# Molien series: counting invariants and covariants

How many independent polynomials of degree $n$ in $x,y,z$ are left unchanged by a symmetry group, and how many sets transform as a chosen irreducible representation? One power series answers both questions for all $n$. At each **Predict** prompt, write down your answer before reading on.

## 1. Result and conventions

Let $G$ be a finite group acting on $\mathbf r=(x,y,z)$ by real orthogonal matrices $D(g)$, and on functions by
$$(U_gf)(\mathbf r)=f(D(g)^{-1}\mathbf r).$$
$P_n$ is the space of homogeneous polynomials of degree $n$ with complex coefficients. Let $\Gamma$ be a unitary irreducible representation of dimension $d_\Gamma$ and character $\chi_\Gamma$. A **covariant of type $\Gamma$** is a tuple $(f_1,\dots,f_{d_\Gamma})$ in $P_n$ with
$$U_gf_i=\sum_j f_j\,\Gamma_{ji}(g).$$
These tuples form a linear space, whose dimension is $c_n(\Gamma)$. A tuple counts once, not $d_\Gamma$ times, and products of covariants with invariants are included. The result is

$$M_\Gamma(t)=\sum_{n\ge0}c_n(\Gamma)\,t^n=\frac1{|G|}\sum_{g\in G}\frac{\chi_\Gamma(g)^*}{\det(1-tD(g))}.\tag{1}$$

For invariants, $\chi_\Gamma=1$, and three cubic groups give
$$M_{O_h}=\frac1{(1-t^2)(1-t^4)(1-t^6)},\quad M_O=\frac{1+t^9}{(1-t^2)(1-t^4)(1-t^6)},\quad M_{T_d}=\frac1{(1-t^2)(1-t^3)(1-t^4)}.\tag{2}$$

The working example is a model dopant in a semiconductor: a site with four identical neighbours at the corners of a regular tetrahedron, so that its group is $T_d$.

## 2. Route 1: eigenvalues and character orthogonality

**Predict.** If $U_g$ multiplies three linear forms $u_1,u_2,u_3$ by $\lambda_1,\lambda_2,\lambda_3$, what is its trace on $P_2$?

It is the sum of $\lambda_i\lambda_j$ over $i\le j$, because the products $u_iu_j$ are a basis of $P_2$.

**Step 1: the forms exist.** On a linear form, $U_g(\mathbf a\cdot\mathbf r)=\mathbf a\cdot D^{-1}\mathbf r=(D\mathbf a)\cdot\mathbf r$, since $D^{-1}=D^{T}$. An orthogonal matrix has a complete set of complex eigenvectors $\mathbf a_i$. The forms $u_i=\mathbf a_i\cdot\mathbf r$ therefore have the eigenvalues $\lambda_i$ of $D(g)$.

**Step 2: all degrees together.** The monomials $u_1^{a}u_2^{b}u_3^{c}$ with $a+b+c=n$ are a basis of $P_n$. With $\tau_n(g)$ the trace of $U_g$ on $P_n$,
$$\sum_n\tau_n(g)t^n=\sum_{a,b,c}(t\lambda_1)^a(t\lambda_2)^b(t\lambda_3)^c=\prod_{i=1}^3\frac1{1-t\lambda_i}=\frac1{\det(1-tD(g))}.$$

**Step 3: extract $\Gamma$.** Decompose $P_n$ into irreducible representations. By Schur's lemma each copy of $\Gamma$ supplies one covariant up to a factor, and the other representations supply none. So $c_n(\Gamma)$ is the multiplicity of $\Gamma$, and character orthogonality gives
$$c_n(\Gamma)=\frac1{|G|}\sum_g\chi_\Gamma(g)^*\tau_n(g).$$
Multiplying by $t^n$ and summing gives (1).

### The class sum for $T_d$

**Predict.** What is $\det(1-tD)$ for a mirror plane?

The eigenvalues are $1,1,-1$, so it is $(1-t)^2(1+t)$. The other classes follow in the same way:
$$M_{T_d}=\frac1{24}\left[\frac1{(1-t)^3}+\frac8{1-t^3}+\frac3{(1-t)(1+t)^2}+\frac6{(1+t)(1+t^2)}+\frac6{(1-t)^2(1+t)}\right].$$
The terms belong to $E$, $8C_3$, $3C_2$, $6S_4$ and $6\sigma_d$. Multiply each by $Q=(1-t^2)(1-t^3)(1-t^4)$. Each product is a polynomial with these coefficients:

| class | $1$ | $t$ | $t^2$ | $t^3$ | $t^4$ | $t^5$ | $t^6$ |
|---|---|---|---|---|---|---|---|
| $E$ | 1 | 3 | 5 | 6 | 5 | 3 | 1 |
| $8C_3$ | 8 | 0 | −8 | 0 | −8 | 0 | 8 |
| $3C_2$ | 3 | −3 | 3 | −6 | 3 | −3 | 3 |
| $6S_4$ | 6 | −6 | −6 | 0 | 6 | 6 | −6 |
| $6\sigma_d$ | 6 | 6 | 6 | 0 | −6 | −6 | −6 |

The first column adds to 24 and the others to 0. Hence $M_{T_d}=1/Q$.

### The class sums for $O$ and $O_h$

The nine half turns of $O$ share one determinant:
$$M_O=\frac1{24}\left[\frac1{(1-t)^3}+\frac8{1-t^3}+\frac9{(1-t)(1+t)^2}+\frac6{(1-t)(1+t^2)}\right].$$
Multiplication by $(1-t^2)(1-t^4)(1-t^6)$ gives

| class | $1$ | $t$ | $t^2$ | $t^3$ | $t^4$ | $t^5$ | $t^6$ | $t^7$ | $t^8$ | $t^9$ |
|---|---|---|---|---|---|---|---|---|---|---|
| $E$ | 1 | 3 | 5 | 7 | 8 | 8 | 7 | 5 | 3 | 1 |
| $8C_3$ | 8 | 0 | −8 | 8 | −8 | −8 | 8 | −8 | 0 | 8 |
| half turns | 9 | −9 | 9 | −9 | 0 | 0 | −9 | 9 | −9 | 9 |
| $6C_4$ | 6 | 6 | −6 | −6 | 0 | 0 | −6 | −6 | 6 | 6 |

The sum is $24(1+t^9)$, which proves the formula for $O$.

**Predict.** What does adding inversion do to this series?

Inversion multiplies $P_n$ by $(-1)^n$. Since $O_h$ consists of $O$ and $O$ times inversion, its invariants are the even-degree invariants of $O$. The denominator is even in $t$, so the $t^9$ in the numerator drops out and $M_{O_h}$ follows.

## 3. Route 2: averaging, a Gaussian integral, and explicit invariants

This route counts fixed vectors directly, without decomposing $P_n$.

**Step 1: turn covariants into fixed vectors.** On arbitrary tuples from $P_n$ define
$$(A_gf)_i=\sum_jU_gf_j\,\Gamma_{ji}(g^{-1}).$$
Then $A_gA_h=A_{gh}$, and a tuple is covariant exactly when $A_gf=f$ for every $g$.

**Predict.** Which operator projects onto the tuples fixed by every $A_g$?

The average $\Pi_n=\frac1{|G|}\sum_gA_g$ does. Since $A_h\Pi_n=\Pi_n$, its image is fixed and $\Pi_n^2=\Pi_n$; fixed tuples are unchanged by it. The trace of a projector is the dimension of its image, so
$$c_n(\Gamma)=\operatorname{tr}\Pi_n=\frac1{|G|}\sum_g\chi_\Gamma(g^{-1})\,\tau_n(g),\qquad \chi_\Gamma(g^{-1})=\chi_\Gamma(g)^*.$$

**Step 2: write the trace as an integral.** Let the polynomials depend on $\mathbf z\in\mathbb C^3$, with inner product
$$(f,h)=\pi^{-3}\int \overline{f(\mathbf z)}\,h(\mathbf z)\,e^{-|\mathbf z|^2}\,d^6z.$$
The functions $\varphi_{abc}=z_1^az_2^bz_3^c/\sqrt{a!\,b!\,c!}$ are orthonormal: the phase integrals remove unequal exponents, and $\pi^{-1}\int|z|^{2a}e^{-|z|^2}d^2z=a!$. The exponential series gives
$$\sum_{a,b,c}\overline{\varphi_{abc}(\mathbf z)}\,\varphi_{abc}(\mathbf w)=e^{\mathbf z^\dagger\mathbf w}.$$
On $P_n$ the factor $t^n$ amounts to scaling the argument by $t$. Set $\mathbf w=tD^{-1}\mathbf z$ with $0\le t<1$:
$$\sum_nt^n\tau_n(g)=\pi^{-3}\int e^{-\mathbf z^\dagger M\mathbf z}\,d^6z,\qquad M=1-tD(g)^{-1}.$$
Sum and integral may be exchanged: by the Cauchy–Schwarz inequality the sum of absolute values is at most $e^{(1+t^2)|\mathbf z|^2/2}$, which the weight $e^{-|\mathbf z|^2}$ makes integrable.

**Step 3: do the integral.** Write $M=H+iK$ with $H$ and $K$ Hermitian. Then $\mathbf z^\dagger H\mathbf z\ge(1-t)|\mathbf z|^2$, so $H$ is positive definite. Replace $M$ by $M(s)=H+sK$.

**Predict.** What is the integral for small real $s$?

There $M(s)$ is positive definite. The substitution $\mathbf w=M(s)^{1/2}\mathbf z$ multiplies the six-dimensional volume by $\det M(s)$, so the integral is $1/\det M(s)$. In a strip around the imaginary $s$ axis the Hermitian part $H+(\operatorname{Re}s)K$ stays positive definite. Both sides are analytic there, so they agree at $s=i$:
$$\sum_nt^n\tau_n(g)=\frac1{\det(1-tD^{-1})}=\frac1{\det(1-tD)}.$$
The last equality uses $D^{-1}=D^T$. Together with Step 1 this is (1).

**Step 4: construct the cubic invariants.** Take coordinates along the cubic axes. $O_h$ consists of all coordinate permutations combined with all sign changes. $T_d$ keeps those with an even number of sign changes, and $O$ keeps those of determinant $+1$.

*$O_h$.* Separate sign changes force every exponent to be even. Permutations then force symmetry in $x^2,y^2,z^2$. By the fundamental theorem of symmetric polynomials, each invariant is a unique polynomial in
$$e_1=x^2+y^2+z^2,\quad e_2=x^2y^2+y^2z^2+z^2x^2,\quad e_3=x^2y^2z^2.$$
Their degrees are 2, 4 and 6, which gives $M_{O_h}$.

*$T_d$.* **Predict.** Which monomials survive a change of two signs at a time?

Those whose exponents are all even or all odd. An invariant is thus $p+xyz\,q$, with $p$ and $q$ symmetric in the squares. The count is
$$\frac{1+t^3}{(1-t^2)(1-t^4)(1-t^6)}=\frac1{(1-t^2)(1-t^3)(1-t^4)},$$
because $1-t^6=(1-t^3)(1+t^3)$.

*$O$.* Changes of two signs again leave $p+xyz\,q$. An odd permutation in $O$ comes with an odd number of sign changes, which reverses $xyz$. Hence $p$ is symmetric and $q$ is antisymmetric in the squares. An antisymmetric $q$ is $(x^2-y^2)(y^2-z^2)(z^2-x^2)$ times a symmetric polynomial. The extra invariant has degree $3+6=9$, which gives $M_O$.

## 4. What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| group | finite | finite |
| matrices $D$ | real orthogonal, diagonalised over $\mathbb C$ | real orthogonal, not diagonalised |
| representation $\Gamma$ | irreducible and unitary | unitary; irreducibility is not used |
| theorems | complete reducibility, Schur's lemma, character orthogonality | trace of a projector, Gaussian integral, analytic continuation |
| variable $t$ | formal, no convergence needed | $0\le t<1$, then coefficients are compared |
| cubic groups | class sizes and determinants | signed permutations and symmetric polynomials |

## 5. From polynomials to harmonics

A solution of Laplace's equation that is regular at the site expands in harmonic polynomials $H_l$. Every homogeneous polynomial splits uniquely as $P_n=H_n\oplus r^2P_{n-2}$, and orthogonal maps respect the splitting.

**Predict.** How does the Molien series change if harmonics alone are counted?

The count in $H_n$ is $c_n-c_{n-2}$, so the series is multiplied by $1-t^2$:
$$(1-t^2)M_{T_d}=\frac1{(1-t^3)(1-t^4)}=1+t^3+t^4+t^6+t^7+\cdots$$
The dopant potential has no terms with $l=1,2,5$.

To check this, put a point charge $q$ on each neighbour, at distance $d$ in direction $\mathbf n_i$. For $r<d$ and $\mathbf r=r\mathbf n$, the energy of an electron is
$$V=-\frac{eq}{4\pi\varepsilon_0}\sum_l\frac{r^l}{d^{l+1}}S_l(\mathbf n),\qquad S_l(\mathbf n)=\sum_{i=1}^4P_l(\mathbf n\cdot\mathbf n_i),$$
where $P_l$ is now a Legendre polynomial. Towards a neighbour, $S_l=1+3P_l(-1/3)$. This vanishes for $l=1,2,5$ and equals $20/9$ for $l=3$.

Assume $q=$ 0.1 $e$, $d=$ 0.25 nm and $r=$ 0.05 nm, with no dielectric screening. The $l=3$ energy towards a neighbour is −10.2 meV, and it changes sign in the opposite direction. Half the difference between the unexpanded Coulomb energies at these two points is −10.3 meV. Both values belong to the model.

The $l=3$ energy towards a neighbour is compared with half the difference between the unexpanded Coulomb energies at opposite points, as $r$ varies at fixed $q=$ 0.1 $e$ and $d=$ 0.25 nm. The curves nearly coincide at small $r$ and separate as $r$ grows towards $d$, where the unexpanded result is the more negative. The gap is the contribution of the higher odd terms, which start at $l=7$.

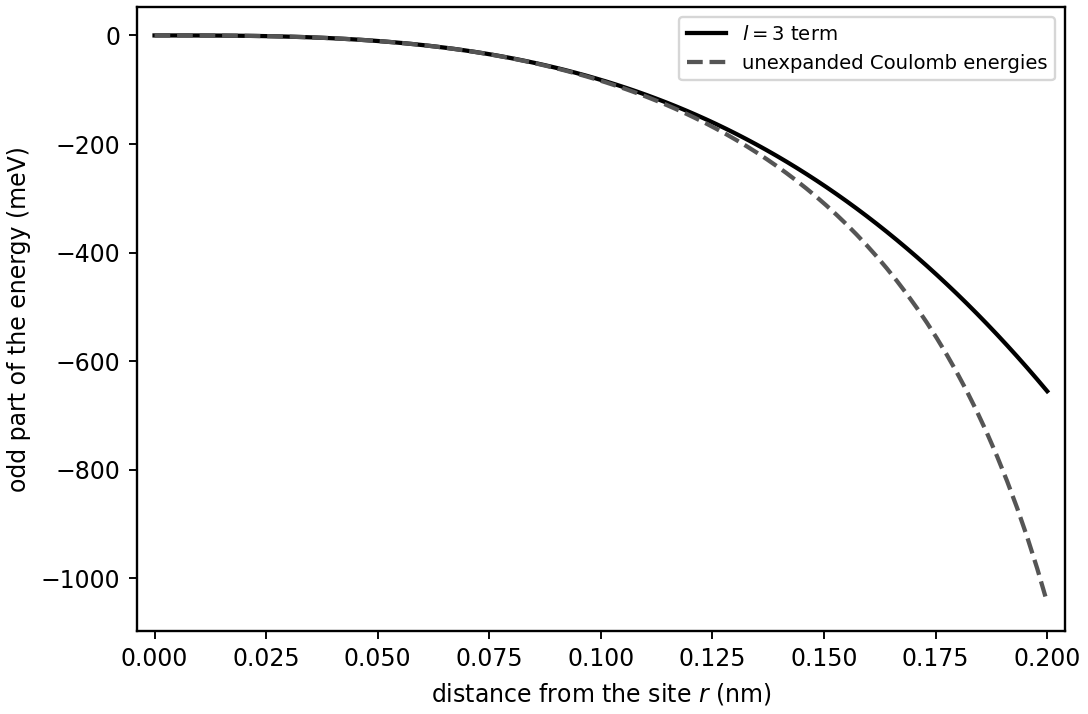

## 6. Covariants: coupling to an electric field

In $T_d$ the vector $(x,y,z)$ has type $T_2$, with characters $3,0,-1,-1,1$ in the class order used above.

**Predict.** Can the first table be reused?

Yes: weight its rows by these characters and add. The columns give $0,24,24,24,0,0,0$, so
$$M_{T_2}=\frac{t+t^2+t^3}{(1-t^2)(1-t^3)(1-t^4)}.$$
The term $t^2$ is the set $(yz,zx,xy)$, the gradient of the invariant $xyz$. A field $\mathbf F$ transforms as a vector, so $T_d$ allows the energy term
$$F_xyz+F_yzx+F_zxy.$$
$O_h$ forbids it, because inversion reverses $\mathbf F$ and leaves the quadratic factors unchanged.

## 7. An icosahedral cage: $l=6,10,12$

Take a model cage with group $I_h$, made of the rotation group $I$ and its products with inversion. $I$ has the identity, 15 half turns, 20 third turns, and 12 rotations each by $2\pi/5$ and $4\pi/5$.

**Predict.** Which $l$ does inversion exclude?

All odd $l$. For even $l$ inversion acts as $+1$, so averaging over $I$ suffices. A rotation by $\theta$ has trace $\sum_{m=-l}^{l}e^{im\theta}$ on $H_l$. Half turns give $1$ for even $l$. Third turns give $a_l=1,0,-1$ for $l\equiv0,1,2\pmod 3$. The two fivefold traces add to $b_l=2,1,0,-1,-2$ for $l\equiv0,1,2,3,4\pmod 5$. The number of invariant harmonics is
$$N_l=\frac{(2l+1)+15+20a_l+12b_l}{60}.$$

| $l$ | 0 | 2 | 4 | 6 | 8 | 10 | 12 |
|---|---|---|---|---|---|---|---|
| $a_l$ | 1 | −1 | 0 | 1 | −1 | 0 | 1 |
| $b_l$ | 2 | 0 | −2 | 1 | −1 | 2 | 0 |
| $N_l$ | 1 | 0 | 0 | 1 | 0 | 1 | 1 |

Up to $l=12$, the non-spherical invariant harmonics of the cage have $l=6,10,12$, one of each.

## 8. Try it yourself

**Problem.** The type $E$ of $T_d$ has characters $2,-1,2,0,0$. Find its Molien series and its lowest covariant.

**Answer.** Weighting the rows of the first table gives the column sums $0,0,24,0,24,0,0$. Hence
$$M_E=\frac{t^2+t^4}{(1-t^2)(1-t^3)(1-t^4)}.$$
The lowest covariant has degree 2 and is the pair $\big(2z^2-x^2-y^2,\ \sqrt3\,(x^2-y^2)\big)$.